\section{The GeO potential drop across a germanium dioxide film}

A planar GeO$_2$ film of thickness $L$ lies on germanium. The coordinate $x$ runs outward from the Ge/GeO$_2$ interface, $x=0$ (index I), to the surface facing the oxygen gas, $x=L$ (index S). The premises are a uniform temperature $T$, local equilibrium at both faces, pure Ge and stoichiometric GeO$_2$ with unit activity, and ideal gases. Stress and interface energies are left out of the chemical potentials.

The equivalent pressure of a neutral component at a point is the pressure of an ideal gas that would be in equilibrium with the component there. It expresses a chemical potential and does not require gas inside the film. With the standard pressure $p^\circ=1$ bar, define
\begin{equation}
a=\frac{p_{\mathrm{O_2}}}{p^\circ},\qquad q=\frac{p_{\mathrm{GeO}}}{p^\circ},
\end{equation}
so that
\begin{equation}
\mu_{\mathrm{O_2}}=\mu^\circ_{\mathrm{O_2}}+RT\ln a,\qquad
\mu_{\mathrm{GeO}}=\mu^\circ_{\mathrm{GeO}}+RT\ln q .
\end{equation}
All chemical potentials are molar. Two standard reaction Gibbs energies at temperature $T$ are needed:
\begin{align}
\mathrm{Ge(s)+O_2(g)}&\rightarrow\mathrm{GeO_2(s)}, & &\Delta G_{\mathrm D},\\
\mathrm{Ge(s)}+\tfrac12\mathrm{O_2(g)}&\rightarrow\mathrm{GeO(g)}, & &\Delta G_{\mathrm M}.
\end{align}

\subsection*{Problem 1: The buried interface}

Find the equivalent pressures of O$_2$ and GeO at the Ge/GeO$_2$ interface. Show that they do not depend on the ambient oxygen pressure.

\paragraph{Solution.}
Both solids are present at $x=0$. Equilibrium of the first reaction requires $\mu_{\mathrm{Ge}}+\mu_{\mathrm{O_2}}=\mu_{\mathrm{GeO_2}}$, or
\begin{equation}
\Delta G_{\mathrm D}-RT\ln a_{\mathrm I}=0,
\qquad
a_{\mathrm I}=\exp\!\left(\frac{\Delta G_{\mathrm D}}{RT}\right).
\end{equation}
Equilibrium of the second reaction requires
\begin{equation}
\Delta G_{\mathrm M}+RT\ln q_{\mathrm I}-\tfrac12RT\ln a_{\mathrm I}=0 .
\end{equation}
Inserting $RT\ln a_{\mathrm I}=\Delta G_{\mathrm D}$ gives
\begin{equation}
q_{\mathrm I}=\exp\!\left(\frac{\Delta G_{\mathrm D}-2\Delta G_{\mathrm M}}{2RT}\right).
\end{equation}
The right-hand sides contain the temperature and standard Gibbs energies, but no ambient pressure. The coexistence of Ge and GeO$_2$ therefore fixes both equivalent pressures at a given temperature. The second result is also the equilibrium condition of $\mathrm{Ge+GeO_2\rightarrow2GeO}$, whose standard Gibbs energy is $2\Delta G_{\mathrm M}-\Delta G_{\mathrm D}$.

\subsection*{Problem 2: The outer surface}

The gas fixes the oxygen pressure at the outer surface to $a_{\mathrm S}$. Find the GeO pressure in equilibrium with GeO$_2$ there, and its response to oxygen.

\paragraph{Solution.}
The condensed phase at this face is GeO$_2$, so the relevant reaction is
\begin{equation}
\mathrm{GeO_2(s)}\rightarrow\mathrm{GeO(g)}+\tfrac12\mathrm{O_2(g)} .
\end{equation}
Subtracting the dioxide reaction from the monoxide reaction gives its standard Gibbs energy, $\Delta G_{\mathrm M}-\Delta G_{\mathrm D}$. At equilibrium,
\begin{equation}
\Delta G_{\mathrm M}-\Delta G_{\mathrm D}
+RT\ln q_{\mathrm S}+\tfrac12RT\ln a_{\mathrm S}=0,
\end{equation}
and hence
\begin{equation}
q_{\mathrm S}=a_{\mathrm S}^{-1/2}
\exp\!\left(\frac{\Delta G_{\mathrm D}-\Delta G_{\mathrm M}}{RT}\right),
\qquad
\left(\frac{\partial\ln q_{\mathrm S}}{\partial\ln a_{\mathrm S}}\right)_T=-\frac12 .
\end{equation}
Oxygen is a product of the decomposition, so raising its pressure lowers the equilibrium GeO pressure. Setting $a_{\mathrm S}=a_{\mathrm I}$ returns $q_{\mathrm S}=q_{\mathrm I}$, as the common equilibrium requires.

\subsection*{Problem 3: Ratio, drop and mean gradient}

Relate the GeO pressures at the two faces to the oxygen pressures. Then find the drop $\Delta\mu_{\mathrm{GeO}}=\mu_{\mathrm{GeO}}(0)-\mu_{\mathrm{GeO}}(L)$ and the mean gradient.

\paragraph{Solution.}
Dividing the results of the first two problems gives
\begin{equation}
\frac{q_{\mathrm I}}{q_{\mathrm S}}
=a_{\mathrm S}^{1/2}\exp\!\left(-\frac{\Delta G_{\mathrm D}}{2RT}\right)
=\left(\frac{a_{\mathrm S}}{a_{\mathrm I}}\right)^{1/2}.
\end{equation}
In terms of pressures,
\begin{equation}
\boxed{\frac{p_{\mathrm{GeO}}(0)}{p_{\mathrm{GeO}}(L)}
=\left[\frac{p_{\mathrm{O_2}}(L)}{p_{\mathrm{O_2}}(\mathrm{Ge/GeO_2})}\right]^{1/2}}
\end{equation}
The monoxide energy $\Delta G_{\mathrm M}$ has cancelled. It sets the individual GeO pressures, but not their ratio. Taking the logarithm gives
\begin{equation}
\Delta\mu_{\mathrm{GeO}}
=RT\ln\frac{q_{\mathrm I}}{q_{\mathrm S}}
=\frac{RT}{2}\ln\frac{a_{\mathrm S}}{a_{\mathrm I}}
=\frac{RT\ln a_{\mathrm S}-\Delta G_{\mathrm D}}{2}.
\end{equation}
The drop is positive when $a_{\mathrm S}>a_{\mathrm I}$. The GeO potential then falls outward while the oxygen potential falls inward. The factor one half comes from the half mole of O$_2$ exchanged per mole of GeO.

The mean gradient and its response at fixed $T$ and $L$ are
\begin{equation}
\overline{\frac{d\mu_{\mathrm{GeO}}}{dx}}=-\frac{\Delta\mu_{\mathrm{GeO}}}{L},
\qquad
\frac{\partial}{\partial\ln a_{\mathrm S}}
\left(\frac{\Delta\mu_{\mathrm{GeO}}}{L}\right)=\frac{RT}{2L}.
\end{equation}
More ambient oxygen thus lowers the GeO pressure at the surface and steepens the mean outward descent of the GeO potential. The whole change occurs at the outer end, because $q_{\mathrm I}$ is fixed.

\subsection*{Problem 4: Does a steeper potential drive a larger flux?}

Suppose that GeO crosses the film as a dilute neutral species with concentration $c=s\,p_{\mathrm{GeO}}$. Its solubility coefficient $s$ and diffusivity $D$ are constant, and it has no source or sink between the faces. Find the steady outward flux $J$ at fixed $L$ for $a_{\mathrm S}>a_{\mathrm I}$.

\paragraph{Solution.}
For a dilute species the Nernst--Einstein relation gives
\begin{equation}
J=-\frac{Dc}{RT}\frac{d\mu_{\mathrm{GeO}}}{dx},
\qquad c=s\,p^\circ q .
\end{equation}
In the steady state $J$ is independent of $x$. With $d\mu_{\mathrm{GeO}}=RT\,d\ln q$, integration across the film yields
\begin{equation}
JL=D s p^\circ\int_{\ln q_{\mathrm S}}^{\ln q_{\mathrm I}}e^{y}\,dy
=D s p^\circ\,(q_{\mathrm I}-q_{\mathrm S}),
\end{equation}
where $y=\ln q$. Let $r=q_{\mathrm S}/q_{\mathrm I}=(a_{\mathrm I}/a_{\mathrm S})^{1/2}$. Then
\begin{equation}
J=\frac{D s p^\circ q_{\mathrm I}}{L}\,(1-r).
\end{equation}
As $a_{\mathrm S}$ grows, $r$ tends to zero and the flux approaches the finite limit $Dsp^\circ q_{\mathrm I}/L$. The potential drop, in contrast, grows logarithmically without bound within the ideal-gas model. The two behaviours agree because the flux contains the product of concentration and potential gradient, and added oxygen lowers the concentration near the surface.

The approach of the flux to its finite limit, while the potential drop keeps growing, is plotted against $a_{\mathrm S}/a_{\mathrm I}$ at fixed $T$ and $L$, with the flux in units of its limit $J_\infty=Dsp^\circ q_{\mathrm I}/L$ and the drop in units of $RT$. Both curves start from zero and rise together at first, then separate as the flux levels off and the drop continues along a straight line on the logarithmic pressure axis.

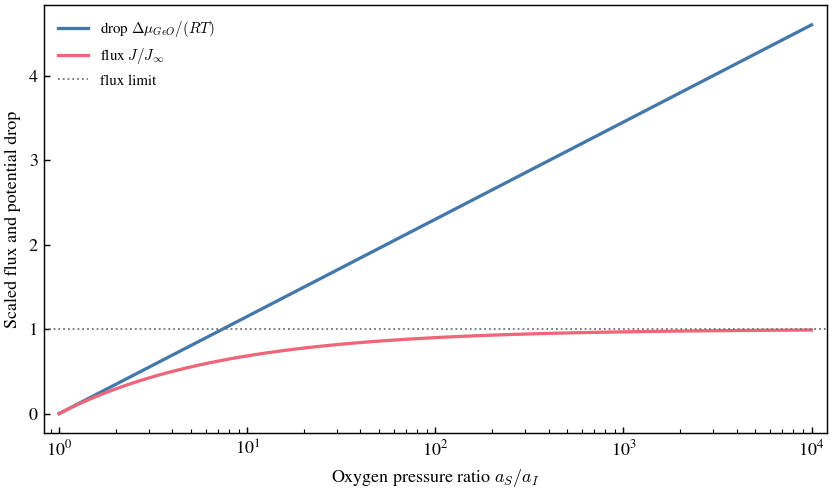

If the oxygen pressure is multiplied by $\lambda>1$, the relative increase of the flux is
\begin{equation}
\frac{J(\lambda a_{\mathrm S})-J(a_{\mathrm S})}{J(a_{\mathrm S})}
=\frac{r\,(1-\lambda^{-1/2})}{1-r}.
\end{equation}

\subsection*{Problem 5: GeO$_2$ on Ge in oxygen}

Apply the results to a GeO$_2$/Ge stack in 1 bar O$_2$ at 550\,$^\circ$C. Use the assumed model values $\Delta G_{\mathrm D}=$ −420 kJ/mol and $\Delta G_{\mathrm M}=$ −120 kJ/mol at this temperature, and an assumed thickness of 10 nm. Then find the effect of a tenfold increase in oxygen pressure at the same temperature and thickness.

\paragraph{Solution.}
With 0\,$^\circ$C at 273.15 K, the absolute temperature is 823.15 K, and $RT=$ 6.84 kJ/mol. The equivalent pressures follow from Problems 1 and 2:
\begin{center}
\begin{tabular}{lll}
\hline
Location & O$_2$ (bar) & GeO (bar)\\
\hline
Ge/GeO$_2$ interface & 2.23 × 10⁻²⁷ & 1.95 × 10⁻⁶\\
Outer surface & 1 & 9.19 × 10⁻²⁰\\
\hline
\end{tabular}
\end{center}
The GeO pressure ratio between interface and surface is 2.12 × 10¹³. It equals the square root of the inverse ratio of the oxygen pressures.

The surface oxygen pressure equals $p^\circ$, so $\ln a_{\mathrm S}=0$ and the drop reduces to
\begin{equation}
\Delta\mu_{\mathrm{GeO}}=-\frac{\Delta G_{\mathrm D}}{2}.
\end{equation}
This is 210 kJ/mol, or 2.18 eV per GeO unit. Across the assumed thickness, the mean outward descent is 0.218 eV/nm.

For a tenfold oxygen pressure, the surface GeO pressure falls by a factor of $\sqrt{10}$ to 2.91 × 10⁻²⁰ bar, while the interface value stays fixed. The drop increases by
\begin{equation}
\delta(\Delta\mu_{\mathrm{GeO}})=\frac{RT}{2}\ln 10,
\end{equation}
which is 7.88 kJ/mol. The mean descent becomes 0.226 eV/nm.

Under the transport premises of Problem 4, the relative increase of the GeO flux is 3.23 × 10⁻¹⁴. The flux is already close to its upper limit, from which it differs by the fraction $r=$ 4.72 × 10⁻¹⁴. In this model, the added oxygen suppresses the equilibrium GeO pressure at the surface and steepens the mean potential gradient, yet leaves the flux through a film of fixed thickness nearly unchanged.